# Forces in a periodic LCAO calculation: where did the orbital derivatives go?

**Question.** I am computing forces on the atoms of a flat hexagonal BN sheet, with one 2s and three 2p functions on each atom. The functions move with the atoms. I expected to need the derivatives of the crystalline-orbital coefficients at every $\mathbf k$, but the gradient formula I was given contains an "energy-weighted density matrix" and no coefficient derivatives at all. Can someone derive it, preferably in two different ways, and say what each derivation assumes?

---

**Answer.** The coefficient derivatives enter through a single trace, and stationarity together with orthonormality turns that trace into a term in the overlap derivative.

## Conventions and the result

There are eight basis functions per cell. The eight valence electrons fill four bands, and the cores are ions that move with their atoms. Let $\tau$ be one Cartesian coordinate of one atom. All periodic images of that atom move together, and the lattice vectors $\mathbf L$ stay fixed. With $\chi_\nu^{\mathbf L}$ the function $\nu$ in cell $\mathbf L$,

$$S_{\mu\nu}(\mathbf L)=\langle\chi_\mu^{\mathbf 0}|\chi_\nu^{\mathbf L}\rangle,\qquad S(\mathbf k)=\sum_{\mathbf L}e^{i\mathbf k\cdot\mathbf L}S(\mathbf L),$$

and likewise for the one-electron matrix $h$ (kinetic energy plus attraction to the ions). The phases contain $\mathbf L$ and no atomic position, so they do not depend on $\tau$. The basis is linearly independent, so $S(\mathbf k)$ is positive definite.

The mesh weights obey $\sum_{\mathbf k}w_{\mathbf k}=1$. If the mesh is reduced by symmetry, the displaced crystal must keep that symmetry. The occupations are $f_{n\mathbf k}=2$ for the four lowest bands and 0 for the others. Define

$$P(\mathbf k)=\sum_n f_{n\mathbf k}\,c_{n\mathbf k}c_{n\mathbf k}^\dagger,\qquad P(\mathbf L)=\sum_{\mathbf k}w_{\mathbf k}e^{i\mathbf k\cdot\mathbf L}P(\mathbf k).$$

Inserting these definitions gives $\sum_{\mathbf L}\mathrm{Tr}[P(\mathbf L)h(\mathbf L)]=\sum_{\mathbf k}w_{\mathbf k}\mathrm{Tr}[P(\mathbf k)h(\mathbf k)]$.

The energy per cell is

$$E[P;\tau]=\sum_{\mathbf k}w_{\mathbf k}\mathrm{Tr}[P(\mathbf k)h(\mathbf k)]+G[P;\tau]+E_{nn}(\tau).$$

Here $G$ is the electron–electron Coulomb plus exchange–correlation energy, and $E_{nn}$ is the ion–ion repulsion. The electrostatic sums of the neutral cell are grouped by one common convention, so that the total is finite. The Hermitian matrix $V$ is defined by $\delta G=\sum_{\mathbf k}w_{\mathbf k}\mathrm{Tr}[V(\mathbf k)\,\delta P(\mathbf k)]$ at fixed $\tau$. With $F=h+V$, the self-consistent orbitals satisfy

$$F(\mathbf k)c_{n\mathbf k}=\varepsilon_{n\mathbf k}S(\mathbf k)c_{n\mathbf k},\qquad c_{m\mathbf k}^\dagger S(\mathbf k)c_{n\mathbf k}=\delta_{mn}.$$

The result to be proved is

$$\boxed{\frac{dE}{d\tau}=\sum_{\mathbf L}\mathrm{Tr}\!\left[P(\mathbf L)\frac{dh(\mathbf L)}{d\tau}\right]+\left.\frac{\partial G}{\partial\tau}\right|_{P}+\frac{dE_{nn}}{d\tau}-\sum_{\mathbf k}w_{\mathbf k}\mathrm{Tr}\!\left[W(\mathbf k)\frac{dS(\mathbf k)}{d\tau}\right]}$$

$$W(\mathbf k)=\sum_n f_{n\mathbf k}\,\varepsilon_{n\mathbf k}\,c_{n\mathbf k}c_{n\mathbf k}^\dagger .$$

The derivative of $h(\mathbf L)$ acts on the basis functions and on the ionic potential. The derivative of $G$ at fixed $P$ acts on everything else in $G$ that moves: the two-electron integrals, the basis functions inside the exchange–correlation integral and, if the quadrature grid is attached to the atoms, its points and weights.

Below, a dot means $d/d\tau$ at the geometry $\tau_0$ of interest.

## Derivation 1: chain rule through the orbitals

Suppose the self-consistent $P(\mathbf k)$ is differentiable in $\tau$. Then the occupied orbitals can be chosen differentiable and orthonormal, and equal to the eigenvectors $c_{n\mathbf k}$ at $\tau_0$: apply the projector $\tfrac12P(\tau)S(\tau)$ to those eigenvectors and orthonormalise symmetrically. All occupied orbitals carry the same $f=2$, so this choice reproduces $P$.

The chain rule gives

$$\dot E=\sum_{\mathbf k}w_{\mathbf k}\mathrm{Tr}[P\dot h]+\left.\frac{\partial G}{\partial\tau}\right|_P+\dot E_{nn}+R,\qquad R=\sum_{\mathbf k}w_{\mathbf k}\mathrm{Tr}[F\dot P].$$

All the orbital response sits in $R$. Writing it out and using $Fc_n=\varepsilon_nSc_n$ with its adjoint $c_n^\dagger F=\varepsilon_nc_n^\dagger S$,

$$R=\sum_{\mathbf k}w_{\mathbf k}\sum_nf_n\left(\dot c_n^\dagger Fc_n+c_n^\dagger F\dot c_n\right)=\sum_{\mathbf k}w_{\mathbf k}\sum_nf_n\varepsilon_n\left(\dot c_n^\dagger Sc_n+c_n^\dagger S\dot c_n\right).$$

The bracket is fixed by normalisation. Differentiating $c_n^\dagger Sc_n=1$ gives

$$\dot c_n^\dagger Sc_n+c_n^\dagger S\dot c_n=-c_n^\dagger\dot Sc_n .$$

Hence

$$R=-\sum_{\mathbf k}w_{\mathbf k}\sum_nf_n\varepsilon_n\,c_n^\dagger\dot Sc_n=-\sum_{\mathbf k}w_{\mathbf k}\mathrm{Tr}[W\dot S].$$

Returning the one-electron term to the lattice sum gives the boxed formula. The coefficients do change with $\tau$, but the energy needs just the part of their change that restores normalisation, and $\dot S$ determines that part.

## Derivation 2: a trial density matrix that touches the minimum

This route never differentiates the self-consistent orbitals. Let $E(\tau)$ be the lowest value of $E[P;\tau]$ over all admissible density matrices, meaning Hermitian $P(\mathbf k)$ with

$$P(\mathbf k)S(\mathbf k)P(\mathbf k)=2P(\mathbf k),\qquad \mathrm{Tr}[P(\mathbf k)S(\mathbf k)]=8 .$$

Let $P_0$ be the minimiser at $\tau_0$ and $S_0=S(\tau_0)$.

**Step 1: carry $P_0$ to the new geometry.** At each $\mathbf k$ set

$$A(\tau)=S_0^{-1}S(\tau),\qquad X(\tau)=A(\tau)^{-1/2},\qquad \bar P(\tau)=X P_0X^\dagger .$$

$A$ is similar to the positive definite matrix $S_0^{-1/2}SS_0^{-1/2}$, so the principal root exists. Since $S_0A=S=S^\dagger=A^\dagger S_0$, the function $X$ of $A$ obeys $X^\dagger S_0=S_0X$ as well. Therefore

$$X^\dagger SX=X^\dagger S_0AX=S_0XAX=S_0 .$$

It follows that $\bar PS\bar P=XP_0S_0P_0X^\dagger=2\bar P$ and $\mathrm{Tr}[\bar PS]=\mathrm{Tr}[P_0S_0]=8$. The trial matrix is admissible at every $\tau$.

**Step 2: compare two curves.** By the definition of the minimum,

$$D(\tau)=E[\bar P(\tau);\tau]-E(\tau)\ge0,\qquad D(\tau_0)=0 .$$

If $E(\tau)$ is differentiable at $\tau_0$, then $D$ has a differentiable minimum there, so $\dot D=0$. The true curve and the trial curve have the same slope, and the trial curve is known explicitly.

**Step 3: differentiate the trial curve.** At $\tau_0$, $A=1$ and $\dot X=-\tfrac12S_0^{-1}\dot S$, so

$$\dot{\bar P}=-\tfrac12\left(S_0^{-1}\dot SP_0+P_0\dot SS_0^{-1}\right).$$

Its contribution to the slope is, by cyclic permutation,

$$\sum_{\mathbf k}w_{\mathbf k}\mathrm{Tr}[F\dot{\bar P}]=-\tfrac12\sum_{\mathbf k}w_{\mathbf k}\mathrm{Tr}\!\left[\left(P_0FS_0^{-1}+S_0^{-1}FP_0\right)\dot S\right].$$

The minimiser satisfies the self-consistent equations, so $S_0^{-1}FP_0=\sum_nf_n\varepsilon_nc_nc_n^\dagger=W$. Its adjoint gives $P_0FS_0^{-1}=W$. The contribution is $-\sum_{\mathbf k}w_{\mathbf k}\mathrm{Tr}[W\dot S]$. The remaining terms are the derivatives of $h$, $G$ and $E_{nn}$ at fixed $P_0$, which completes the boxed formula again.

## A numerical check on the $p_z$ block

Reflection in the plane of the sheet leaves s, $p_x$ and $p_y$ even and makes $p_z$ odd. For in-plane displacements and a mirror-symmetric $P$, the $8\times8$ matrices therefore split into a $6\times6$ and a $2\times2$ block. I use the $2\times2$ block as a model system with two electrons per cell, and all its parameters are assumed.

Put B at the origin and shift N by $u$ along one bond. With bond length $a$ = 1.45 Å at $u=0$, the three neighbour distances are

$$r_1=a+u,\qquad r_2=r_3=\sqrt{(a/2-u)^2+3a^2/4}.$$

The matrices have $S_{BB}=S_{NN}=1$, $h_{BB}=E_B$, $h_{NN}=E_N$ and

$$S_{BN}(\mathbf k)=s(r_1)+s(r_2)z_{\mathbf k},\quad h_{BN}(\mathbf k)=t(r_1)+t(r_2)z_{\mathbf k},\quad z_{\mathbf k}=e^{i\mathbf k\cdot\mathbf L_2}+e^{i\mathbf k\cdot\mathbf L_3}.$$

Here $\mathbf L_2$ and $\mathbf L_3$ are the lattice vectors leading from the first N neighbour to the other two. The mesh is $3\times3$ and contains $\mathbf k=0$. The distance laws are $s(r)=s_0e^{-(r-a)/\lambda_s}$ and $t(r)=t_0e^{-(r-a)/\lambda_t}$, and $E_{nn}$ is replaced by a repulsion $B_0e^{-(r-a)/\lambda_r}$ summed over the three bonds.

| Assumed parameter | Value |
|---|---|
| $E_B$, $E_N$ | 3 eV, −3 eV |
| $t_0$, $\lambda_t$ | −2.5 eV, 0.5 Å |
| $s_0$, $\lambda_s$ | 0.2, 0.6 Å |
| $B_0$, $\lambda_r$ | 2 eV, 0.2 Å |
| $U$ | 4 eV |

The electron–electron term is $G=\tfrac12U(q-1)^2$, with the N population $q=\sum_{\mathbf k}w_{\mathbf k}\mathrm{Re}[P(\mathbf k)S(\mathbf k)]_{NN}$. With $v=U(q-1)$ and $D_N=\mathrm{diag}(0,1)$ in the order B, N,

$$F=h+\tfrac v2\left(SD_N+D_NS\right),\qquad \left.\frac{\partial G}{\partial u}\right|_P=\tfrac v2\sum_{\mathbf k}w_{\mathbf k}\mathrm{Tr}\!\left[P\frac{dS}{du}\right].$$

The second formula holds because $dS/du$ has no diagonal elements. The occupied level is the lower root of

$$(E_B-\varepsilon)(E_N+v-\varepsilon)=|F_{BN}-\varepsilon S_{BN}|^2 ,$$

with eigenvector proportional to $(F_{BN}-\varepsilon S_{BN},\ \varepsilon-E_B)$.

At $u$ = 0.05 Å, self-consistency gives $q$ = 1.52. The terms of the gradient are:

| Term | Value in eV/Å |
|---|---|
| one-electron | −1.04 |
| electron–electron at fixed $P$ | 0.0677 |
| pair repulsion | 2.91 |
| overlap, $-\sum_{\mathbf k} w_{\mathbf k}\mathrm{Tr}[W\,dS/du]$ | 0.130 |
| **sum** | 2.07 |

For comparison, I solved the model self-consistently at $u\pm$ 0.0001 Å and took the central difference of the total energies. That gives 2.07 eV/Å, which agrees with the sum to better than one part in ten thousand. Without the overlap term the sum would be 1.94 eV/Å. The force on N along the shift is minus the gradient.

The one-electron and overlap entries each depend on the zero of energy. Replacing $h$ by $h+\kappa S$, with constant $\kappa$, adds $\kappa\,\mathrm{Tr}[P\dot S]$ to the one-electron term. It also adds $\kappa P$ to $W$, and the two changes cancel in the sum.

What would happen to the gradient under such a shift if the overlap term were left out? The plot shows the sum with and without that term against $\kappa$, at $u$ = 0.05 Å and with the model parameters of the table held fixed. The full gradient stays constant, whereas the incomplete one rises by 0.0647 eV/Å for each eV of $\kappa$ and is right only where the lines cross, at $\kappa$ = 2.01 eV.

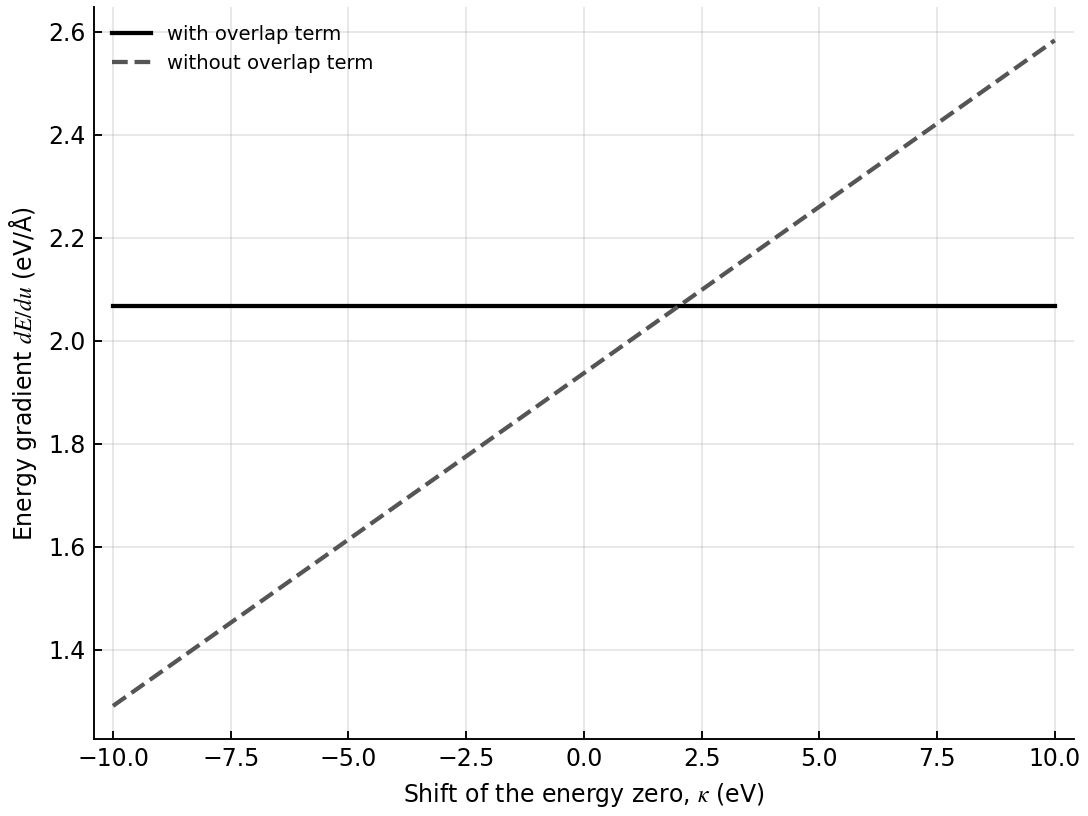

## What each route assumes

**Both routes** assume fixed lattice vectors, fixed mesh and weights, occupations held at 2 and 0, a linearly independent basis, and a converged solution of the equations that belong to the energy functional being differentiated.

**Derivation 1** assumes that the self-consistent density matrix is differentiable in $\tau$. It needs stationarity and no minimum, so it also covers a differentiable branch of saddle-point solutions.

**Derivation 2** assumes that the solution is the minimum over admissible density matrices and that the minimum energy is differentiable at $\tau_0$. It does not require the minimising density matrix, or any orbital, to be differentiable.